\section*{Two steps, two forces}

I consider a Ge layer on Si whose surface carries two parallel double-height steps of the same sign. The claim to be shown is that their elastic interaction energy per unit step length is
\begin{equation}
U(L)=\frac{2(1-\nu^2)}{\pi E}(\sigma b)^2\ln L+\text{constant},
\end{equation}
where $L$ is the separation, $b$ the step height and $\sigma$ the film stress normal to the step line. The logarithm of a length is read with a fixed length unit, which changes the constant.

My premises are these.
\begin{itemize}
\item Film and substrate form one isotropic, linearly elastic half-space with Young modulus $E$ and Poisson ratio $\nu$.
\item The buried interface is planar, both risers lie in the film, and $b\ll L$, so I apply the riser forces on a flat surface.
\item All terraces have the same surface stress. The step force then comes from the film stress.
\item The support is fixed and remote. The deformation added by the steps is plane strain.
\end{itemize}
The $x$ axis lies in the surface, normal to the steps, and tensile stress is positive. The surface height $h(x)$ falls by $b$ at each step as $x$ increases.

\section*{From a riser to a line force}

First I hold the film in its uniform stress $\sigma$. The terraces need no traction, but a riser with outward normal $+x$ needs a holding force $\sigma b$ per unit length. Removing it is equivalent to adding
\begin{equation}
f=-\sigma b
\end{equation}
along $x$. A step that rises with $x$ has the opposite normal and hence the opposite force. Two like-signed steps therefore carry equal forces.

I release the holding forces gradually. At stage $s$, running from 0 to 1, the holding force is $-(1-s)f_i$ and the displacement is $s u_i$. The work done on the body is
\begin{equation}
W=-\sum_i f_iu_i\int_0^1(1-s)\,ds=-\frac12\sum_i f_iu_i .
\end{equation}
The support does no work, so $W$ is the change in stored energy. I change $L$ by moving the steps equally in opposite directions. This conserves the film volume, and the energy of the held state stays constant.

\section*{Surface response}

Let one force $f$ act at the origin. I use polar coordinates with $\theta=0$ along $+x$ and the solid in $0<\theta<\pi$. The trial stress is
\begin{equation}
\sigma_{rr}=-\frac{2f}{\pi r}\cos\theta,\qquad \sigma_{r\theta}=\sigma_{\theta\theta}=0 .
\end{equation}
It leaves the surface free of traction away from the origin. Radial equilibrium, $\partial_r\sigma_{rr}+\sigma_{rr}/r=0$, holds because the stress varies as $1/r$. Compatibility holds because $\cos\theta/r$ is harmonic. The force transmitted through a semicircle is
\begin{equation}
\int_0^\pi\sigma_{rr}\cos\theta\,r\,d\theta=-f,
\end{equation}
which balances the applied force. The normal component vanishes by symmetry.

In plane strain, with $\sigma_{\theta\theta}=0$, the radial strain is $(1-\nu^2)\sigma_{rr}/E$. On both halves of the surface this gives
\begin{equation}
\frac{du}{dx}=-\frac{Cf}{x},\qquad C=\frac{2(1-\nu^2)}{\pi E}.
\end{equation}
Reflection in $x=0$ reverses the force and the tangential displacement, so $u(x)$ is even. Its integral is
\begin{equation}
u(x)=-Cf\ln\frac{|x|}{d}.
\end{equation}
The length $d$ fixes the zero of displacement set by the support. I take it to be the same for both forces and independent of $L$.

A second route checks $C$. The field energy between radii $r_1$ and $r_2$ is
\begin{equation}
\frac12\int_{r_1}^{r_2}\!\!\int_0^\pi\frac{1-\nu^2}{E}\sigma_{rr}^2\,r\,d\theta\,dr
=\frac12Cf^2\ln\frac{r_2}{r_1}.
\end{equation}
The same coefficient appears without integrating the surface displacement.

\section*{The two-site model}

A force concentrated at a point would have an infinite displacement at its own position. I spread each force uniformly over a riser width $w$. The mean logarithm of the distance between two points in the same riser is
\begin{equation}
\frac1{w^2}\int_0^w\!\!\int_0^w\ln|s-s'|\,ds\,ds'=\ln w-\frac32 .
\end{equation}
The self-response is therefore $C\ln(d/a)$, with $a=w e^{-3/2}$. For the response of one step to the other I use the distance between centres. What remains is a model with two sites:
\begin{equation}
\begin{pmatrix}u_1\\u_2\end{pmatrix}
=C\begin{pmatrix}\ln(d/a)&\ln(d/L)\\ \ln(d/L)&\ln(d/a)\end{pmatrix}
\begin{pmatrix}f_1\\f_2\end{pmatrix}.
\end{equation}
Its modes are $(1,1)$ and $(1,-1)$. The eigenvalues of the matrix after the factor $C$ are
\begin{equation}
\lambda_+=\ln\frac{d^2}{aL},\qquad \lambda_-=\ln\frac{L}{a}.
\end{equation}
Like-signed steps excite the first mode alone. From the work formula,
\begin{equation}
W_+=-Cf^2\lambda_+=Cf^2\ln L+Cf^2\ln\frac{a}{d^2}.
\end{equation}
The last term is independent of $L$ once both logarithms are read in the same length unit. With $f^2=(\sigma b)^2$ this is the claimed energy. The force that tends to increase $L$ is
\begin{equation}
F=-\frac{dW_+}{dL}=-\frac{C(\sigma b)^2}{L}.
\end{equation}
The minus sign means attraction, under tension and compression alike. Opposite-signed steps excite the second mode. Their relaxation energy $W_-=-Cf^2\ln(L/a)$ falls with $L$, so they repel if material is exchanged with a reservoir that balances the energy of the flat stressed film.

\section*{Numbers for the Ge layer}

I use the cubic constants $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa of Ge (compiled values, Råsander 2015). The isotropic model needs two constants, which I form by the Voigt average:
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},
\end{equation}
\begin{equation}
E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.
\end{equation}
This gives $E=$ 135 GPa and $\nu=$ 0.199. I assign the same two constants to the Si below, as the uniform model requires.

The film stress is an assumed −6 GPa, and the double-height step has an assumed height of 0.28 nm. The assumed riser width is 1 nm and the assumed support length $d$ is 1000 nm. The results below belong to this model.

The line force is 1.68 N/m, and the energy scale is
\begin{equation}
A=C(\sigma b)^2=\text{79.6 meV/nm}.
\end{equation}
I diagonalise the two-site matrix at three separations. The energy change $\Delta W_+$ is counted from the first row.

\begin{center}
\begin{tabular}{ccccc}
$L$ (nm) & $\lambda_-$ & $\lambda_+$ & $\Delta W_+$ (meV/nm) & $F$ (meV/nm$^2$)\\
\hline
5 & 3.11 & 13.7 & 0 & −15.9\\
10 & 3.80 & 13.0 & 55.2 & −7.96\\
20 & 4.50 & 12.3 & 110 & −3.98
\end{tabular}
\end{center}

Each doubling of $L$ costs the same energy, $A\ln2$, and halves the attraction. The support length and the riser width cancel from $\Delta W_+$. They affect the constant in the energy and leave the force unchanged.

\section*{Comparison with the general surface profile}

For a gently sloping profile the released traction per unit length of $x$ is $p(x)=\sigma h'(x)$. The same response function gives
\begin{equation}
W[h]=\frac{C\sigma^2}{2}\iint h'(x)h'(x')\ln\frac{|x-x'|}{d}\,dx\,dx'.
\end{equation}
Two sharp steps turn the cross terms into $C(\sigma b)^2\ln(L/d)$, because the two orderings of the pair cancel the factor $1/2$. The two-site interaction and the general formula then agree term by term.

Now I give both risers the finite width $w$ in the cross term too. With $\rho=w/L<1$ the interaction becomes $A[\ln(L/d)+k(\rho)]$, where
\begin{equation}
k(\rho)=\int_0^1(1-v)\ln(1-\rho^2v^2)\,dv .
\end{equation}
Here $v$ is the magnitude of the difference between the two positions inside their risers, divided by $w$. The integral is
\begin{equation}
k(\rho)=\frac{(1+\rho)^2\ln(1+\rho)+(1-\rho)^2\ln(1-\rho)}{2\rho^2}-\frac32 ,
\end{equation}
and its leading term at small $\rho$ is $-\rho^2/12$. The correction thus vanishes as $w/L\to0$, and the logarithm remains.

Differentiation multiplies the sharp-step attraction by
\begin{equation}
q(\rho)=\frac{(1+\rho)\ln(1+\rho)+(1-\rho)\ln(1-\rho)}{\rho^2}
=2\int_0^1\frac{1-v}{1-\rho^2v^2}\,dv .
\end{equation}
The integral exceeds 1 for $0<\rho<1$, so spreading the risers strengthens the attraction at fixed $L$. At $L=$ 5 nm the factor is 1.0068. Between 5 nm and 10 nm the sharp-step energy rises by 55.17 meV/nm. With finite risers it rises by 55.38 meV/nm.

\section*{What a third step does}

I add a third like-signed step midway between two fixed ones, at distance $L$ from each, and displace it by $\delta$. Material is exchanged with a reservoir that balances the energy of the flat stressed film. Pair energies add because the response is linear, so the part that depends on $\delta$ is
\begin{equation}
U_3(\delta)=A\ln\frac{(L+\delta)(L-\delta)}{L^2}
=A\ln\left(1-\frac{\delta^2}{L^2}\right).
\end{equation}
The midpoint is an equilibrium, but its curvature is $-2A/L^2$. At $L=$ 10 nm this is −1.59 meV/nm$^3$. The energy falls as the middle step approaches either neighbour. Within this elastic model, equal spacing of the three steps is unstable, and the logarithmic attraction drives the middle step into a pair.

The energy $U_3(\delta)$ peaks at the midpoint and falls ever more steeply towards either neighbour. It is plotted for $L=$ 10 nm and $A=$ 79.6 meV/nm, together with the parabola that has the same curvature at $\delta=0$. The two curves agree near the midpoint, but farther out the full energy drops below the parabola.

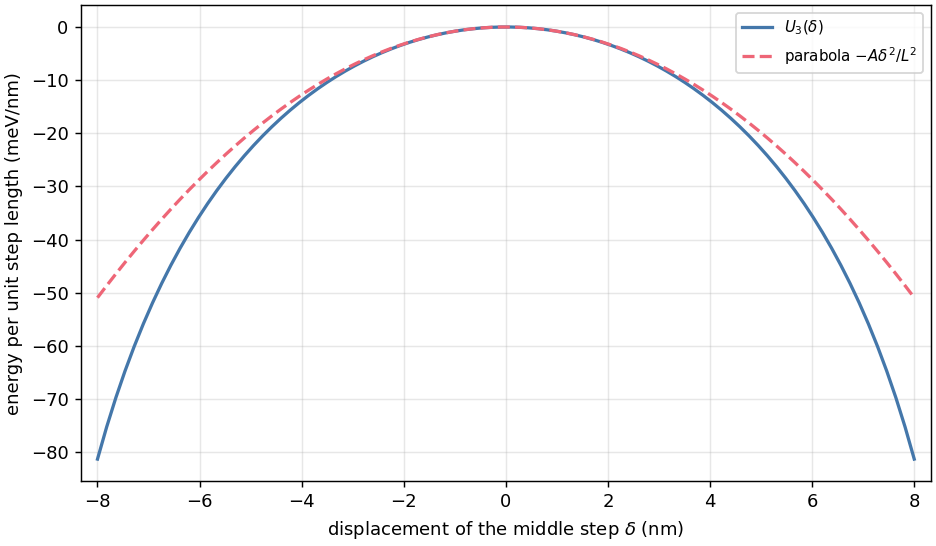

